# Where does this wrong derivation of the anharmonic Si–H levels fail?

## Question

The derivation below is **wrong**. Which line is at fault, and how large is the error for the Si–H stretch of hydrogen-terminated Si(111)?

My model is one H atom of mass $m$ moving along its bond to a fixed Si atom, with no coupling to other motions. All energies are divided by $hc$, so they are wavenumbers. With harmonic wavenumber $\omega$, I use the coordinate $q=(r-r_e)/\ell$, where $r_e$ is the bond length at the potential minimum and $\ell=\sqrt{\hbar/(2\pi c\,\omega m)}$. With $[q,p]=i$,

$$H=\frac{\omega}{2}(p^2+q^2)+\frac{\phi_3}{6}q^3+\frac{\phi_4}{24}q^4,\qquad \phi_4>0. \tag{1}$$

I count $\phi_3$ as order $\lambda$ and $\phi_4$ as order $\lambda^2$ in a small parameter $\lambda$. Through order $\lambda^2$ I want the levels in the form

$$E_v=G_0+\omega n+xn^2,\qquad n=v+\tfrac12 .$$

**The wrong attempt.** Write $q=(b+b^\dagger)/\sqrt2$, with $b|v\rangle=\sqrt v\,|v-1\rangle$ and $b^\dagger|v\rangle=\sqrt{v+1}\,|v+1\rangle$. The squared norm of $q^2|v\rangle$ is

$$\langle v|q^4|v\rangle=\tfrac14\left[(v+1)(v+2)+(2v+1)^2+v(v-1)\right]=\tfrac32\left(n^2+\tfrac14\right),$$

so the quartic term contributes, at first order,

$$E^{(4)}_v=\frac{\phi_4}{16}n^2+\frac{\phi_4}{64}. \tag{2}$$

The cubic term has no diagonal element, by parity. At second order it contributes

$$E^{(3)}_v=\left(\frac{\phi_3}{6}\right)^2\sum_{k\ne v}\frac{|\langle k|q^3|v\rangle|^2}{(v-k)\,\omega}. \tag{3}$$

Each factor of $q$ moves one quantum, so I take $q^3$ to move three:

$$q^3\;\to\;\frac{b^{\dagger3}+b^3}{2\sqrt2}. \tag{4}$$

The squared elements are $(v+1)(v+2)(v+3)/8$ for $k=v+3$ and $v(v-1)(v-2)/8$ for $k=v-3$. Their denominators are $-3\omega$ and $+3\omega$, which gives

$$E^{(3)}_{v,\pm3}=-\frac{\phi_3^2}{36\,\omega}\,\frac{9v^2+9v+6}{24}=-\frac{\phi_3^2}{\omega}\left(\frac{n^2}{96}+\frac{5}{1152}\right). \tag{5}$$

Adding (2) and (5), I reach the **wrong result**

$$x^{\rm wrong}=\frac{\phi_4}{16}-\frac{\phi_3^2}{96\,\omega},\qquad G_0^{\rm wrong}=\frac{\phi_4}{64}-\frac{5\phi_3^2}{1152\,\omega}. \tag{6}$$

## Answer

Line (4) is at fault: it drops the elements of $q^3$ between $v$ and $v\pm1$. Two checks expose the loss, and the second one locates it.

### The symptom

**A Morse ladder comes out with growing steps.** Take the Morse potential of depth $D$ and harmonic wavenumber $\omega$,

$$V=D\left(1-e^{-aq}\right)^2,\qquad a^2=\frac{\omega}{2D}.$$

On the whole $q$ axis its bound levels have the well-known closed form

$$E_v=\omega n-\frac{\omega^2}{4D}n^2,\qquad n<\frac{2D}{\omega}. \tag{7}$$

Its Taylor series is $V=D\left(a^2q^2-a^3q^3+\tfrac7{12}a^4q^4-\dots\right)$. Comparison with (1) gives $\phi_3=-3\omega a$ and $\phi_4=7\omega a^2$, that is,

$$\frac{\phi_3^2}{\omega}=\frac92\,\frac{\omega^2}{D},\qquad \phi_4=\frac72\,\frac{\omega^2}{D}. \tag{8}$$

At fixed $\omega$ the parameter $a$ plays the part of $\lambda$, and the terms from $q^5$ onward are of order $a^3$ or higher. The anharmonic term of (7) is $-\tfrac12\omega a^2n^2$, of order $a^2$. A correct calculation through $\lambda^2$ must therefore reproduce it.

Putting (8) into (6) gives instead

$$x^{\rm wrong}=\left(\frac7{32}-\frac3{64}\right)\frac{\omega^2}{D}=+\frac{11}{64}\,\frac{\omega^2}{D},\qquad G_0^{\rm wrong}=\frac{9}{256}\,\frac{\omega^2}{D}.$$

The spacing of neighbouring levels is $E_{v+1}-E_v=\omega+2x(v+1)$. With your positive $x$ it grows with $v$, whereas in (7) it shrinks. You also obtain a constant term that (7) lacks.

**The mean force does not vanish.** In a bound stationary state, Ehrenfest's theorem gives $\langle dV/dq\rangle=0$. For (1) this reads

$$\omega\langle q\rangle+\frac{\phi_3}{2}\langle q^2\rangle+\frac{\phi_4}{6}\langle q^3\rangle=0.$$

At order $\lambda$ the last term drops out and $\langle q^2\rangle$ takes its harmonic value $n$, so

$$\langle q\rangle=-\frac{\phi_3}{2\omega}\,n. \tag{9}$$

For $\phi_3<0$ the bond lengthens. With (4), the first-order correction to $|v\rangle$ consists of $|v\pm3\rangle$, and $q$ connects neither of these to $|v\rangle$. Your state thus has $\langle q\rangle=0$ at order $\lambda$, contradicting (9). A displacement of that order requires an admixture of $|v\pm1\rangle$.

### The faulty line

Each factor of $q$ moves one quantum, but the three moves need not go the same way. The product $(b+b^\dagger)^3$ has eight terms, and (4) keeps two. Three of the other six take $v$ to $v+1$:

| Order of moves | Amplitude |
|---|---|
| up, up, down | $(v+2)\sqrt{v+1}$ |
| up, down, up | $(v+1)\sqrt{v+1}$ |
| down, up, up | $v\sqrt{v+1}$ |

They add to $3(v+1)^{3/2}$. The remaining three take $v$ to $v-1$ and, by Hermiticity, add to $3v^{3/2}$. With $N=b^\dagger b$, line (4) should read

$$q^3=\frac{b^{\dagger3}+b^3+3Nb^\dagger+3bN}{2\sqrt2},$$

and the missing elements are

$$\langle v+1|q^3|v\rangle=\frac{3(v+1)^{3/2}}{2\sqrt2},\qquad \langle v-1|q^3|v\rangle=\frac{3v^{3/2}}{2\sqrt2}. \tag{10}$$

### The mended derivation

Equations (2) and (3) stand, and (5) is the correct $v\pm3$ part of the sum (3). The elements (10) enter with denominators $-\omega$ and $+\omega$. The two terms do not cancel, because the upward element is the larger:

$$E^{(3)}_{v,\pm1}=-\frac{\phi_3^2}{36\,\omega}\cdot\frac98\left[(v+1)^3-v^3\right]=-\frac{\phi_3^2}{\omega}\left(\frac{3n^2}{32}+\frac1{128}\right). \tag{11}$$

The last step uses $(v+1)^3-v^3=3n^2+\tfrac14$. The downward elements vanish whenever their final state would have a negative quantum number, so (5) and (11) hold down to $v=0$.

Now add (2), (5) and (11). Since $\tfrac1{96}+\tfrac3{32}=\tfrac5{48}$ and $\tfrac5{1152}+\tfrac1{128}=\tfrac7{576}$,

$$\boxed{\begin{aligned}E_v&=G_0+\omega\left(v+\tfrac12\right)+x\left(v+\tfrac12\right)^2,\\ x&=\frac{\phi_4}{16}-\frac{5\phi_3^2}{48\,\omega},\qquad G_0=\frac{\phi_4}{64}-\frac{7\phi_3^2}{576\,\omega}.\end{aligned}} \tag{12}$$

This holds for the single coordinate of (1), at fixed $v$, through order $\lambda^2$. The dropped elements supply nine tenths of the cubic contribution to $x$.

Both checks now succeed. The Morse constants (8) give

$$x=\left(\frac7{32}-\frac{15}{32}\right)\frac{\omega^2}{D}=-\frac{\omega^2}{4D},\qquad G_0=\left(\frac7{128}-\frac7{128}\right)\frac{\omega^2}{D}=0,$$

so (12) coincides with (7) for every bound Morse level. The admixture of $|v\pm1\rangle$ that follows from (10) gives

$$\langle q\rangle=2\cdot\frac{\phi_3}{6\omega}\cdot\frac34\left[v^2-(v+1)^2\right]=-\frac{\phi_3}{2\omega}\,n,$$

which is (9).

### The size of the error for Si–H

The wrong levels lack the negative term (11), so each lies too high by

$$E_v^{\rm wrong}-E_v=\frac{\phi_3^2}{32\,\omega}\left(3v^2+3v+1\right).$$

For the Si–H bond on Si(111), take a Morse model with an assumed $\omega$ of 2150 cm⁻¹, an assumed depth $hcD$ of 3.5 eV, and a hydrogen mass of 1.008 amu. The numbers below belong to this model. Its constants are $\phi_3=$ -1258.7 cm⁻¹, $\phi_4=$ 573.1 cm⁻¹ and $\ell=$ 12.5 pm.

The quartic term contributes 35.8 cm⁻¹ to $x$, the $v\pm3$ elements contribute -7.7 cm⁻¹, and the dropped $v\pm1$ elements contribute -69.1 cm⁻¹. The dropped part outweighs the other two together, which reverses the sign of $x$.

| Quantity (cm⁻¹) | Wrong, from (6) | Mended, from (12) | Wrong minus mended |
|---|---|---|---|
| $x$ | 28.1 | -40.9 | 69.1 |
| $G_0$ | 5.8 | 0 | 5.8 |
| Zero-point level, $G_0+\omega/2+x/4$ | 1087.8 | 1064.8 | 23.0 |
| Fundamental $0\to1$, $\omega+2x$ | 2206.3 | 2068.1 | 138.2 |
| Hot band $1\to2$, $\omega+4x$ | 2262.6 | 1986.3 | 276.3 |
| Overtone $0\to2$, $2\omega+6x$ | 4468.9 | 4054.4 | 414.5 |

The slip raises the fundamental by 6.7 %. It also loses the ground-state bond lengthening $\ell\langle q\rangle$, which (9) puts at 1.83 pm. Finally, it places the hot band 56.3 cm⁻¹ above the fundamental, whereas the model's hot band lies 81.9 cm⁻¹ below it.

The wrong and the mended ladders move away from the harmonic spacing in opposite directions, as the plot of $E_{v+1}-E_v=\omega+2x(v+1)$ against $v$ shows for the Si–H model with $\omega=$ 2150 cm⁻¹ and $hcD=$ 3.5 eV. The wrong spacing grows by 56.3 cm⁻¹ per step. The mended spacing shrinks by 81.9 cm⁻¹ per step and passes through the exact Morse values from (7).

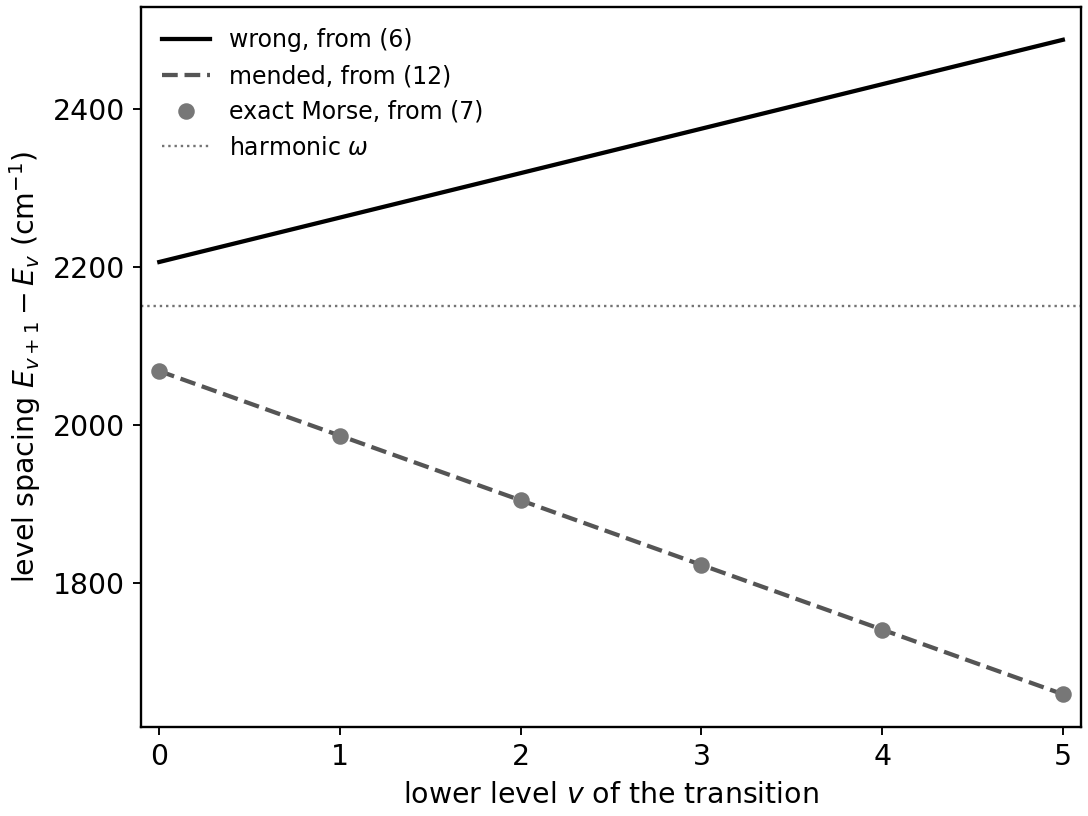

